# Paige's theorem: where the Lanczos process loses orthogonality

## Statement

**Setting and conventions.** $H$ is a Hermitian matrix and $\|\cdot\|$ is the Euclidean norm of a vector or the spectral norm of a matrix. The superscript $H$ denotes the conjugate transpose. After $m$ steps the Lanczos process has produced the vectors $v_1,\dots,v_{m+1}$, real numbers $a_j$ and positive numbers $b_{j+1}$. They satisfy

$$Hv_j=b_jv_{j-1}+a_jv_j+b_{j+1}v_{j+1}+f_j,\qquad b_1v_0=0, \tag{1}$$

where $f_j$ collects all rounding errors of step $j$. The vectors $v_j$ are the computed ones rescaled to exact unit length, and the effect of the rescaling is counted in $f_j$.

**Premises.** There is a small number $\eta=c\,\varepsilon$, with $\varepsilon$ the unit roundoff and $c$ a constant set by the operation count of one step, such that for $j\le m$

- **P1:** $\|f_j\|\le\eta\|H\|$ (small local error);
- **P2:** $b_{j+1}|v_j^Hv_{j+1}|\le\eta\|H\|$ (neighbours are nearly orthogonal).

Nothing is assumed about the overlap of vectors further apart.

**Notation.** Let $V=(v_1,\dots,v_m)$ and $F=(f_1,\dots,f_m)$. Let $T$ be the real symmetric tridiagonal matrix with diagonal $a_1,\dots,a_m$ and off-diagonal $b_2,\dots,b_m$. Its orthonormal real eigenvectors are $s_i$, with $Ts_i=\theta_is_i$, and $s_i(m)$ is the last component of $s_i$. The Ritz vectors are $y_i=Vs_i$. Further,

$$\beta_i=b_{m+1}|s_i(m)|,\qquad h_i=y_i^Hv_{m+1},\qquad \omega=\|V^HV-I\|.$$

**Theorem (Paige).** There is an upper triangular matrix $G$, built from local errors, with

$$b_{m+1}\,s_i(m)\;y_i^Hv_{m+1}=-\,s_i^TGs_i, \tag{2}$$

and therefore

$$|y_i^Hv_{m+1}|\le\frac{(m+1)\,\eta\,\|H\|}{b_{m+1}|s_i(m)|}. \tag{3}$$

**Corollary 1 (loss implies convergence).** If $|y_i^Hv_{m+1}|\ge\delta>0$, then $\beta_i\le(m+1)\eta\|H\|/\delta$. If also $\omega<1$, some eigenvalue $\lambda$ of $H$ obeys

$$|\lambda-\theta_i|\le\frac{\beta_i+\sqrt m\,\eta\|H\|}{\sqrt{1-\omega}}. \tag{4}$$

**Corollary 2 (selective reorthogonalisation).** Let $C$ be the set of all $i$ with $\beta_i<\sqrt\eta\,\|H\|$, and let $h_C$ be the vector of the $h_i$ with $i\in C$. The purged vector

$$v'=v_{m+1}-\sum_{i\in C}y_i\,(y_i^Hv_{m+1}) \tag{5}$$

satisfies

$$\|V^Hv'\|\le\sqrt m\,(m+1)\sqrt\eta+\omega\|h_C\|. \tag{6}$$

If the earlier vectors are orthogonal to order $\sqrt\eta$, so is $v'$. Normalising $v'$ divides the bound by $\|v'\|$.

## Proof of the theorem

**Step 1: matrix form.** The columns of (1) for $j=1,\dots,m$ combine to

$$HV=VT+b_{m+1}v_{m+1}e_m^T+F, \tag{7}$$

where $e_m$ is the last unit vector of length $m$.

**Step 2: use that $H$ is Hermitian.** Multiply (7) by $V^H$ from the left. The left side $V^HHV$ equals its own conjugate transpose, so subtracting the conjugate transpose of the equation gives zero on the left. With $W=V^HV$ and $p=V^Hv_{m+1}$,

$$0=WT-TW+b_{m+1}\left(pe_m^T-e_mp^H\right)+V^HF-F^HV. \tag{8}$$

**Step 3: split the overlap matrix.** The $v_j$ have unit length, so $W=I+R+R^H$ with $R$ strictly upper triangular. Define $K=TR-RT$. Because $T$ is real and symmetric, $K^H=R^HT-TR^H$, and hence $WT-TW=-K+K^H$. Equation (8) becomes

$$K-K^H=b_{m+1}\left(pe_m^T-e_mp^H\right)+V^HF-F^HV. \tag{9}$$

**Step 4: $K$ is upper triangular.** $T$ has one subdiagonal, and $R$ begins one place above the diagonal. Each of the products $TR$ and $RT$ therefore has no entry below the diagonal. Consequently $K^H$ has no entry above the diagonal, and the part of (9) with $j<k$ gives $K_{jk}$ directly:

$$K_{jk}=b_{m+1}p_j\,\delta_{km}+v_j^Hf_k-f_j^Hv_k\qquad(j<k).$$

**Step 5: the diagonal of $K$.** Write $\rho_{j+1}=v_j^Hv_{j+1}$ and set $b_1\rho_1=0$. Multiplying out $TR-RT$ gives

$$K_{jj}=b_j\rho_j-b_{j+1}\rho_{j+1}\quad(j<m),\qquad K_{mm}=b_m\rho_m.$$

Since $p_m=\rho_{m+1}$, Steps 4 and 5 combine to

$$TR-RT=b_{m+1}\,p\,e_m^T+G, \tag{10}$$

with

$$G_{jk}=v_j^Hf_k-f_j^Hv_k\ (j<k),\qquad G_{jj}=b_j\rho_j-b_{j+1}\rho_{j+1},\qquad G_{jk}=0\ (j>k).$$

In the last diagonal entry, the term $-b_{m+1}\rho_{m+1}$ of $G_{mm}$ cancels the entry $b_{m+1}p_m$ of the first term, which leaves $K_{mm}=b_m\rho_m$ as required.

**Step 6: project on a Ritz pair.** Multiply (10) by $s_i^T$ from the left and by $s_i$ from the right. The left side vanishes, because

$$s_i^TTRs_i-s_i^TRTs_i=\theta_i\,s_i^TRs_i-\theta_i\,s_i^TRs_i=0.$$

On the right, $e_m^Ts_i=s_i(m)$ and $s_i^Tp=s_i^TV^Hv_{m+1}=y_i^Hv_{m+1}$. This is (2).

**Step 7: division is allowed.** Suppose $s_i(m)=0$. The last row of $(T-\theta_i)s_i=0$ then gives $b_ms_i(m-1)=0$, so $s_i(m-1)=0$. The rows above give in turn $s_i(m-2)=0$ and so on, down to $s_i=0$. This contradicts $\|s_i\|=1$, so $s_i(m)\ne0$.

**Step 8: bound the numerator.** By P1 and the unit length of the $v_j$, the entries of $G$ above the diagonal are at most $2\eta\|H\|$ in modulus. By P2 the same holds on the diagonal. Therefore

$$|s_i^TGs_i|\le2\eta\|H\|\sum_{j\le k}|s_i(j)||s_i(k)|=\eta\|H\|\left[\Big(\sum_j|s_i(j)|\Big)^2+1\right]\le(m+1)\,\eta\|H\|.$$

The equality uses $\sum_js_i(j)^2=1$, and the last step is the Cauchy–Schwarz inequality $(\sum_j|s_i(j)|)^2\le m$. Division by $\beta_i$ gives (3). ∎

## Proof of Corollary 1

The first claim is (3) solved for $\beta_i$. For the second, apply (7) to $s_i$:

$$r_i\equiv Hy_i-\theta_iy_i=b_{m+1}s_i(m)\,v_{m+1}+Fs_i. \tag{11}$$

By P1, $\|Fs_i\|\le\eta\|H\|\sum_j|s_i(j)|\le\sqrt m\,\eta\|H\|$. The true residual norm thus differs from $\beta_i$ by at most $\sqrt m\,\eta\|H\|$. Moreover $\|y_i\|^2=s_i^TV^HVs_i\ge1-\omega$. For Hermitian $H$ an eigenvalue lies within $\|r_i\|/\|y_i\|$ of $\theta_i$, which is (4). ∎

The converse needs one more premise. By (2), a small $\beta_i$ produces a large overlap provided that $|s_i^TGs_i|$ is not itself correspondingly small.

## Proof of Corollary 2

**Step 1: resolve the overlaps.** The $s_i$ form an orthonormal basis, and $s_i^TV^Hv_{m+1}=h_i$. Hence

$$V^Hv_{m+1}=\sum_is_i\,h_i. \tag{12}$$

The lost orthogonality is thereby divided among the Ritz vectors. Each $i\notin C$ has $\beta_i\ge\sqrt\eta\|H\|$, so (3) gives $|h_i|\le(m+1)\sqrt\eta$. Any overlap beyond that order is carried by the members of $C$.

**Step 2: subtract.** Since $V^Hy_i=V^HVs_i=s_i+(V^HV-I)s_i$, equations (5) and (12) yield

$$V^Hv'=\sum_{i\notin C}s_ih_i-(V^HV-I)\sum_{i\in C}s_ih_i.$$

The first sum has at most $m$ orthogonal terms and a norm of at most $\sqrt m(m+1)\sqrt\eta$. The second part has a norm of at most $\omega\|h_C\|$. This is (6). ∎

**What later steps feed back.** Keep one Ritz vector $y$ from step $m$ fixed, with its $\theta$, $\beta$ and residual $r$. For $j>m$ multiply (1) by $y^H$ and use $y^HHv_j=\theta\,y^Hv_j+r^Hv_j$:

$$b_{j+1}\,y^Hv_{j+1}=(\theta-a_j)\,y^Hv_j-b_j\,y^Hv_{j-1}+r^Hv_j-y^Hf_j. \tag{13}$$

Here $v_{j+1}$ is the vector before its own purge. Once the two successive vectors $v_{j-1}$ and $v_j$ are orthogonal to $y$, the first two terms on the right vanish. By (11) the remaining source obeys

$$|r^Hv_j-y^Hf_j|\le\beta\,|v_{m+1}^Hv_j|+(\sqrt m+\|y\|)\,\eta\|H\|.$$

With $\beta\le\sqrt\eta\|H\|$ and $|v_{m+1}^Hv_j|\le\sqrt\eta$, the source is of order $\eta\|H\|$. The removal of $y$ from $v_{j+1}$ then adds to $f_j$ an amount of that order.

## Numerical illustration: an impurity level below the band of a metal line

**Model.** A model metal line has one orbital per site, site energy zero and hopping $-t$ between neighbours, with an assumed $t=$ 1 eV. The central site is an impurity of energy $-U$, with an assumed $U=$ 3 eV, and there are 15 sites on either side.

For an infinite line, try the amplitude $e^{-\kappa|n|}$ on site $n$, with $\kappa>0$. The equation on any site $n\ne0$ gives $E=-2t\cosh\kappa$. The equation on the impurity gives $E=-U-2te^{-\kappa}$, hence $U=2t\sinh\kappa$ and

$$E=-\sqrt{U^2+4t^2}.$$

This is 3.61 eV below the site energy, while the band bottom lies at $-2t$. Diagonalising the finite line gives the same level to within a relative $10^{-9}$, and this level sets $\|H\|$.

**Rounding model.** Rounding is represented by an assumed error of size $\eta\|H\|$ on the impurity orbital in every step, with an assumed $\eta=$ 10⁻⁶. The start vector $v_1$ is the impurity orbital. Each step takes $a_j=v_j^T(Hv_j-b_jv_{j-1})$ and fixes $b_{j+1}$ by normalisation. Multiplying (1) by $v_j^T$ then gives $b_{j+1}v_j^Tv_{j+1}=-v_j^Tf_j$, so P1 and P2 both hold.

**Run without reorthogonalisation.** For the lowest Ritz pair:

| Quantity | $m=6$ | $m=12$ |
|---|---|---|
| $\beta_1/\lVert H\rVert$ | 8.27 × 10⁻⁴ | 7.82 × 10⁻⁷ |
| $\lvert y_1^Tv_{m+1}\rvert$ | 4.90 × 10⁻⁴ | 0.519 |
| bound (3) | 0.00847 | 16.6 |
| $\beta_1\lvert y_1^Tv_{m+1}\rvert/(\eta\lVert H\rVert)$ | 0.406 | 0.406 |

The last row is $|s_1^TGs_1|/(\eta\|H\|)$ by (2). It agrees between the two columns to within 2 percent, so the overlap has grown in inverse proportion to $\beta_1$ to that accuracy. At $m=12$ the bound (3) exceeds $\sqrt m$ and restricts nothing, since $|y_1^Tv_{m+1}|\le\|y_1\|\le\sum_j|s_1(j)|\le\sqrt m$ in any case.

Step 8 of the proof, the division by $\beta_i$, is illustrated by plotting the overlap $|y_1^Tv_{m+1}|$ against $\beta_1/\|H\|$ for the lowest Ritz pair at $m=3,6,9,12$, with $t=$ 1 eV, $U=$ 3 eV and $\eta=$ 10⁻⁶ held fixed. As $\beta_1$ falls, the overlap rises close to the line on which their product keeps its value from $m=6$. All four points lie below the bound (3) drawn for $m=12$.

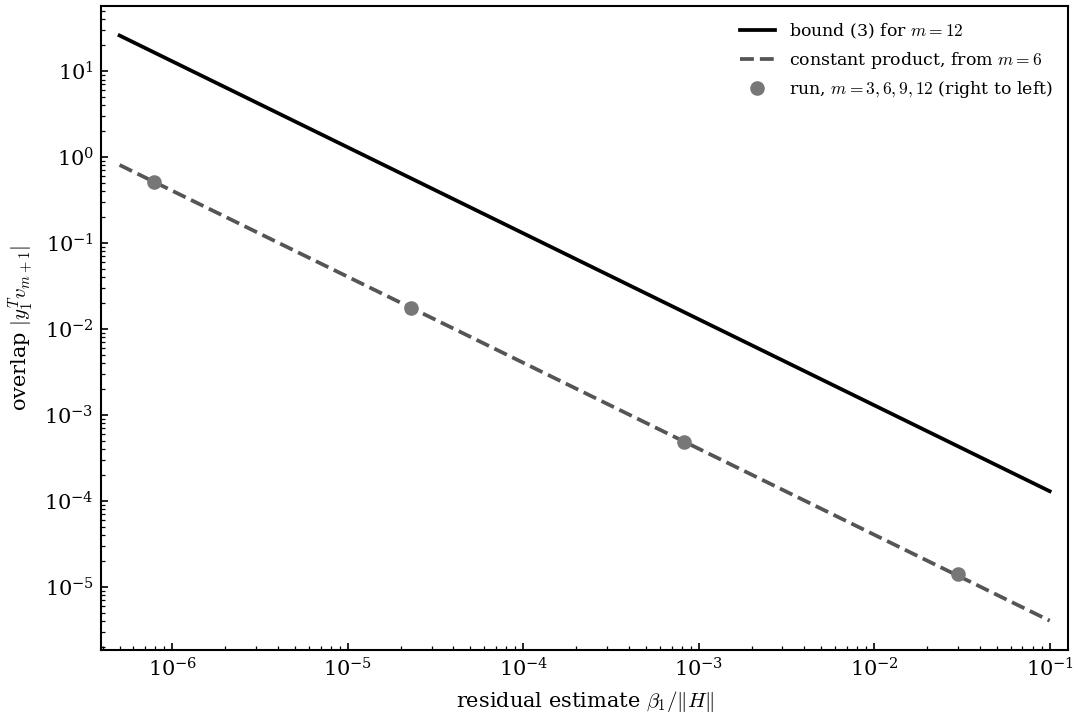

**Run with selective reorthogonalisation.** At $m=6$ the threshold $\sqrt\eta$ for $\beta_i/\|H\|$ is 0.00100. The lowest Ritz pair lies below it and the other five lie above it, so $C$ contains the impurity level alone. Its Ritz vector from step 6 is kept fixed and removed, as in (5), from each of $v_7,\dots,v_{13}$ before normalisation.

The departure from orthogonality of all 13 vectors, $\|V_{13}^TV_{13}-I\|$, is 0.556 without the removal and 1.58 × 10⁻⁴ with it. In this model, removing the one converged direction keeps the departure below $3\sqrt\eta$.